Dear colleague,

Here are the ground-state energy and the collective excitation energy of the Lipkin–Meshkov–Glick model for your Be⁺ crystal, derived once with fermion operators and once with precessing spins.

## Model and result

I take $N\ge2$ ions at fixed sites of the crystal in the Penning trap and keep two internal states $|\pm\rangle$ of each. I leave out ion motion and decoherence, and assume that in a rotating frame your drives produce the time-independent Hamiltonian

$$H=\varepsilon J_z-\frac V2\left(J_+^2+J_-^2\right)=\varepsilon J_z-V\left(J_x^2-J_y^2\right).\tag{1}$$

Here $\mathbf J=\frac12\sum_p\boldsymbol\sigma_p$, where $\boldsymbol\sigma_p$ are the Pauli matrices of ion $p$, and $J_\pm=J_x\pm iJ_y$. The splitting is $\varepsilon>0$, and the coupling $V\ge0$ is the same for every pair. With $\chi=(N-1)V/\varepsilon$, the mean-field (Hartree–Fock) energy and the excitation energy $w$ in the random-phase approximation (RPA) are

$$E_{\rm HF}=\begin{cases}-\dfrac{N\varepsilon}{2},&\chi\le1,\\ -\dfrac{N\varepsilon}{4}\left(\chi+\dfrac1\chi\right),&\chi>1,\end{cases}\tag{2}$$

$$w=\begin{cases}\varepsilon\sqrt{1-\chi^2},&\chi\le1,\\ \varepsilon\sqrt{2(\chi^2-1)},&\chi>1.\end{cases}\tag{3}$$

For two ions the exact eigenvalues of (1) are

$$E=0,\qquad E=\pm\sqrt{\varepsilon^2+V^2}.\tag{4}$$

## First route: fermions and a canonical transformation

**The spectrum.** Represent ion $p$ by one fermion shared between two orbitals with creation operators $a^\dagger_{p\pm}$, so that

$$J_+=\sum_pa^\dagger_{p+}a_{p-},\qquad J_z=\frac12\sum_p\left(a^\dagger_{p+}a_{p+}-a^\dagger_{p-}a_{p-}\right).$$

The anticommutation rules give $[J_+,J_-]=2J_z$ and $[J_z,J_\pm]=\pm J_\pm$. Hence $H$ commutes with $\mathbf J^2$.

In the basis of products of $|\pm\rangle$, every off-diagonal element of $H$ is $-V$ or zero. Replacing the amplitudes of a ground state by their moduli therefore cannot raise its energy. Summing the result over all permutations of the ions gives a nonzero symmetric ground state, so the lowest energy occurs in the multiplet $J=N/2$.

Label the states of this multiplet by the number $n$ of ions in $|+\rangle$. From $J_+|n\rangle=\sqrt{(n+1)(N-n)}\,|n+1\rangle$ follow

$$\begin{aligned}\langle n|H|n\rangle&=\varepsilon\left(n-\tfrac N2\right),\\ \langle n+2|H|n\rangle&=-\tfrac V2\sqrt{(n+1)(n+2)(N-n)(N-n-1)}.\end{aligned}\tag{5}$$

Even and odd $n$ form separate tridiagonal blocks. For $N=2$ the state $n=1$ has zero energy, as does the singlet $J=0$. The states $n=0,2$ give the matrix

$$\begin{pmatrix}-\varepsilon&-V\\-V&\varepsilon\end{pmatrix},$$

whose eigenvalues $\pm\sqrt{\varepsilon^2+V^2}$ complete (4).

**Hartree–Fock.** For $0\le\theta\le\pi$ define

$$\begin{aligned}c^\dagger_{p-}&=\cos\tfrac\theta2\,a^\dagger_{p-}+e^{-i\varphi}\sin\tfrac\theta2\,a^\dagger_{p+},\\ c^\dagger_{p+}&=-e^{i\varphi}\sin\tfrac\theta2\,a^\dagger_{p-}+\cos\tfrac\theta2\,a^\dagger_{p+}.\end{aligned}$$

This transformation is unitary and preserves the anticommutators. The trial determinant has every orbital $c_{p-}$ filled. In it $\langle J_z\rangle=-\frac N2\cos\theta$ and $\langle a^\dagger_{p+}a_{p-}\rangle=\frac12e^{i\varphi}\sin\theta$. The terms of $J_+^2$ with equal site labels vanish, and the other $N(N-1)$ factorise, so

$$E(\theta,\varphi)=-\frac{N\varepsilon}{2}\left(\cos\theta+\frac\chi2\sin^2\theta\cos2\varphi\right).\tag{6}$$

At fixed $\theta$ the energy is lowest for $\varphi=0$ or $\pi$, where

$$\frac{\partial E}{\partial\theta}=\frac{N\varepsilon}{2}\sin\theta\,(1-\chi\cos\theta).$$

For $\chi\le1$ this derivative is non-negative, and the minimum is at $\theta=0$. For $\chi>1$ it changes from negative to positive at $\cos\theta=1/\chi$. Inserting these angles in (6) gives (2).

**RPA.** Choose $\varphi=0$, write $C=\cos\theta$ and $S=\sin\theta$, and build $\mathbf K$ from the $c$ operators as $\mathbf J$ was built from the $a$ operators. Then $J_z=CK_z+SK_x$, $J_x=CK_x-SK_z$ and $J_y=K_y$, so

$$H=\varepsilon(CK_z+SK_x)-V\left[C^2K_x^2+S^2K_z^2-SC(K_xK_z+K_zK_x)-K_y^2\right].$$

Let $H_{kl}$ be its elements between the states of the multiplet with $k$ and $l$ particles in the orbitals $c_{p+}$; the determinant is $k=0$. Put $m=k-N/2$. The diagonal elements of $K_x^2$ and $K_y^2$ both equal $\frac12[J(J+1)-m^2]$, and these operators contain $K_+^2/4$ and $-K_+^2/4$ respectively. Therefore

$$\begin{aligned}H_{kk}&=\varepsilon Cm-\tfrac12VS^2\left[3m^2-J(J+1)\right],\\ H_{20}&=-\tfrac14V(1+C^2)\sqrt{2N(N-1)}.\end{aligned}$$

If $Q^\dagger$ creates an eigenstate of excitation energy $w$ from the ground state, and $Q$ annihilates the ground state, then

$$\langle[K_\mp,[H,Q^\dagger]]\rangle=w\,\langle[K_\mp,Q^\dagger]\rangle.$$

The RPA sets $Q^\dagger=(XK_+-YK_-)/\sqrt N$ and takes these averages in the determinant, where $\langle[K_-,K_+]\rangle=N$. The two conditions become

$$\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=w\begin{pmatrix}X\\Y\end{pmatrix}.\tag{7}$$

Because $K_-$ annihilates the determinant, the double commutators reduce to the elements just found:

$$\begin{aligned}A&=\frac{\langle[K_-,[H,K_+]]\rangle}{N}=H_{11}-H_{00}=\varepsilon\left(C+\tfrac32\chi S^2\right),\\ B&=-\frac{\langle[K_-,[H,K_-]]\rangle}{N}=\sqrt{\frac{2(N-1)}{N}}\,H_{20}=-\tfrac12\varepsilon\chi\,(1+C^2).\end{aligned}$$

Equation (7) requires $w^2=(A+B)(A-B)$. At $C=1$ the factors are $\varepsilon(1-\chi)$ and $\varepsilon(1+\chi)$. At $C=1/\chi$ they are $\varepsilon(\chi-1/\chi)$ and $2\varepsilon\chi$. Their products give (3).

## Second route: Pauli algebra and precession

Since each Pauli matrix squares to one, (1) is also

$$H=\frac\varepsilon2\sum_p\sigma_p^z-\frac V2\sum_{p<q}\left(\sigma_p^x\sigma_q^x-\sigma_p^y\sigma_q^y\right).\tag{8}$$

**Two ions.** Write $H=\varepsilon Z-VW$, with $Z=\frac12(\sigma_1^z+\sigma_2^z)$ and $W=\frac12(\sigma_1^x\sigma_2^x-\sigma_1^y\sigma_2^y)$. Each $\sigma_p^z$ anticommutes with both terms of $W$, so $ZW+WZ=0$. Moreover $Z^2=W^2=P$, where $P=\frac12(1+\sigma_1^z\sigma_2^z)$ projects on the two states with parallel spins. Thus

$$H^2=(\varepsilon^2+V^2)P.$$

Two eigenvalues vanish, and two have modulus $\sqrt{\varepsilon^2+V^2}$. The latter have opposite signs because $H$ is traceless. This is (4).

**The best product state.** Give each ion its own pure state, with unit Bloch vector $\mathbf r_p=\langle\boldsymbol\sigma_p\rangle=(x_p,y_p,z_p)$. The energy $E$ is (8) with each Pauli matrix replaced by its average. For every pair,

$$x_px_q-y_py_q=1-\tfrac12\left(z_p^2+z_q^2\right)-\tfrac12(x_p-x_q)^2-\tfrac12(y_p+y_q)^2.$$

Drop the last two squares and note that each ion belongs to $N-1$ pairs. This gives

$$E\ge\frac\varepsilon2\sum_p\left[z_p-\frac\chi2\left(1-z_p^2\right)\right],$$

with equality when all $y_p$ vanish and all $x_p$ agree. On $-1\le z_p\le1$ the bracket has derivative $1+\chi z_p$. Its minimum is $-1$, at $z_p=-1$, for $\chi\le1$. It is $-\frac12(\chi+1/\chi)$, at $z_p=-1/\chi$, for $\chi>1$. The bound is therefore attained with all ions in the state

$$\mathbf r=(0,0,-1)\quad(\chi\le1),\qquad \mathbf r=(\pm x_0,0,-1/\chi)\quad(\chi>1),$$

where $x_0=\sqrt{1-1/\chi^2}$, and the minimum energy is (2).

**Small oscillations.** The terms of (8) that contain ion $p$ are $\frac12\mathbf b_p\cdot\boldsymbol\sigma_p$, with

$$\mathbf b_p=\Big(-V\sum_{q\ne p}\sigma_q^x,\;V\sum_{q\ne p}\sigma_q^y,\;\varepsilon\Big).$$

This operator commutes with $\boldsymbol\sigma_p$, so Heisenberg's equation reads $\hbar\dot{\boldsymbol\sigma}_p=\mathbf b_p\times\boldsymbol\sigma_p$. Now factorise averages on different ions, and give all ions the same Bloch vector $(x,y,z)$. The field becomes $\varepsilon(-\chi x,\chi y,1)$, and

$$\hbar\dot x=-\varepsilon y(1-\chi z),\qquad\hbar\dot y=\varepsilon x(1+\chi z),\qquad\hbar\dot z=-2\varepsilon\chi xy.\tag{9}$$

The minima just found are stationary points of (9). Linearising about $(0,0,-1)$ gives

$$\hbar\,\delta\dot x=-\varepsilon(1+\chi)\,\delta y,\qquad\hbar\,\delta\dot y=\varepsilon(1-\chi)\,\delta x,$$

an oscillation of angular frequency $\omega$ with $(\hbar\omega)^2=\varepsilon^2(1-\chi^2)$. For $\chi>1$ this square is negative and the pole is unstable. Linearising about $(x_0,0,-1/\chi)$ instead gives

$$\hbar\,\delta\dot z=-2\varepsilon\chi x_0\,\delta y,\qquad\hbar\,\delta\dot y=\varepsilon\chi x_0\,\delta z,$$

so $(\hbar\omega)^2=2\varepsilon^2\chi^2x_0^2=2\varepsilon^2(\chi^2-1)$. With $w=\hbar\omega$ we recover (3).

## What each route assumes

Both routes obtain (4) from the Hamiltonian with no further premise. In both, (2) is the energy of a normalised trial state, so by the variational principle it is an upper bound on the ground-state energy for every $N$.

**The first route** assumes a determinant with one fermion per site and the same orbital on every site. For (3) it restricts $Q^\dagger$ to a linear combination of $K_+$ and $K_-$, and it replaces the ground state by the determinant in the commutators.

**The second route** assumes a product state for (2), and proves that a common orientation attains the minimum. For (3) it assumes that averages on different ions factorise at all times, that the ions move in unison with small amplitude, and that the oscillation has energy quanta $\hbar\omega$.

The two sets of premises lead to the same linear problem. Let $u$ be the displacement along the meridian: $u=\delta x$ at the pole and $u=\delta z/x_0$ at the tilted minimum. Both linearised pairs then read

$$\hbar\dot u=-(A-B)\,\delta y,\qquad\hbar\,\delta\dot y=(A+B)\,u.$$

The substitution $u=(X+Y)e^{-iwt/\hbar}$, $\delta y=i(X-Y)e^{-iwt/\hbar}$ turns them into (7). Their agreement thus does not make $w$ an eigenvalue difference of $H$. For two ions, (4) gives the gap $\varepsilon\sqrt{1+\chi^2}$, whereas (3) gives $\varepsilon\sqrt{1-\chi^2}$ for $\chi\le1$.

For $\chi>1$ both routes also select one of two minima. A rotation by $\pi$ about $z$ exchanges these minima, commutes with $H$ and distinguishes even from odd $n$. Neither calculation of $w$ includes a coupling between the two minima.

To show you what these premises do, I diagonalise (5) for a model crystal with an assumed number of 60 ions and an assumed splitting $\varepsilon/h$ of 1 kHz. The lowest level $E_0$ lies in the even block. Measured from it, $\Delta_{\rm o}$ is the lowest odd level and $\Delta_{\rm e}$ the next even level.

| $\chi$ | $V/h$ (Hz) | $E_{\rm HF}/h$ (kHz) | $E_0/h$ (kHz) | $w/h$ (kHz) | $\Delta_{\rm o}/h$ (kHz) | $\Delta_{\rm e}/h$ (kHz) |
|---|---|---|---|---|---|---|
| 0.5 | 8.47 | -30.00 | -30.07 | 0.866 | 0.873 | 1.76 |
| 1 | 16.9 | -30.00 | -30.37 | 0 | 0.389 | 0.950 |
| 2 | 33.9 | -37.50 | -37.66 | 2.45 | 7.7 × 10⁻⁷ | 2.38 |

In each row $E_0$ lies below $E_{\rm HF}$. In the first row $Q^\dagger$ changes $n$ by one, so you should compare $w$ with $\Delta_{\rm o}$, which differs from it by 0.80 %. In the second row $w$ vanishes while the model's gap stays open. In the third row the lowest even and odd levels form a doublet split by less than a thousandth of $w$. There the level to compare with $w$ is $\Delta_{\rm e}$, which differs from it by 2.8 %.

Which exact level does $w$ follow as the coupling grows? The plot shows $w^2$ from (3) together with $\Delta_{\rm o}^2$ and $\Delta_{\rm e}^2$ from (5), in units of $\varepsilon^2$, against $\chi$ for 60 ions. At weak coupling $w$ follows $\Delta_{\rm o}$, near $\chi=1$ it falls below both exact gaps, and well above $\chi=1$, where $\Delta_{\rm o}$ has collapsed, it runs close to $\Delta_{\rm e}$.

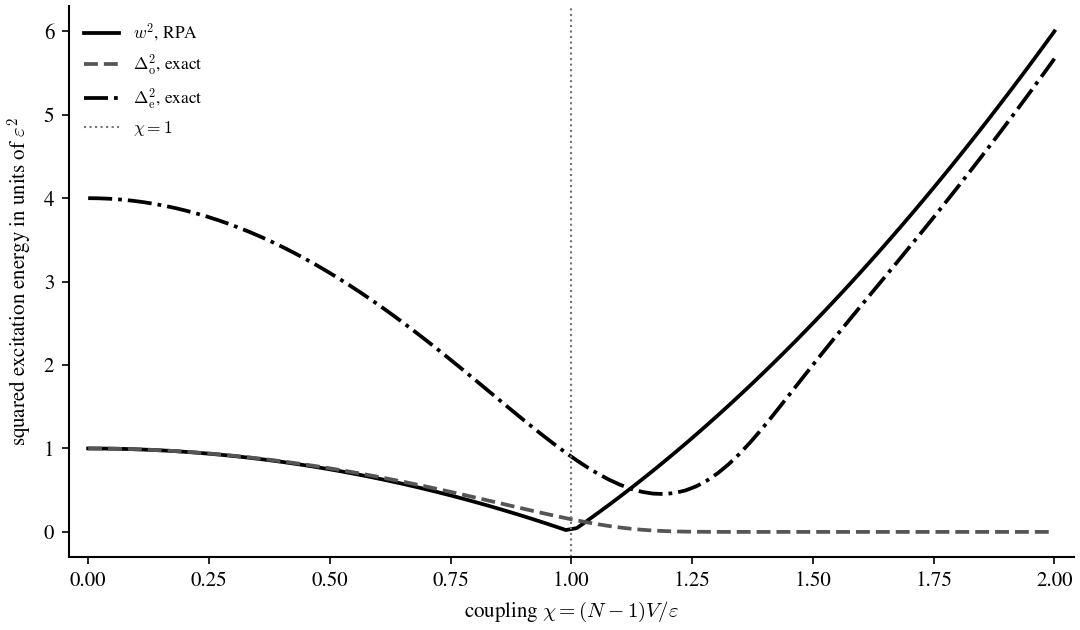

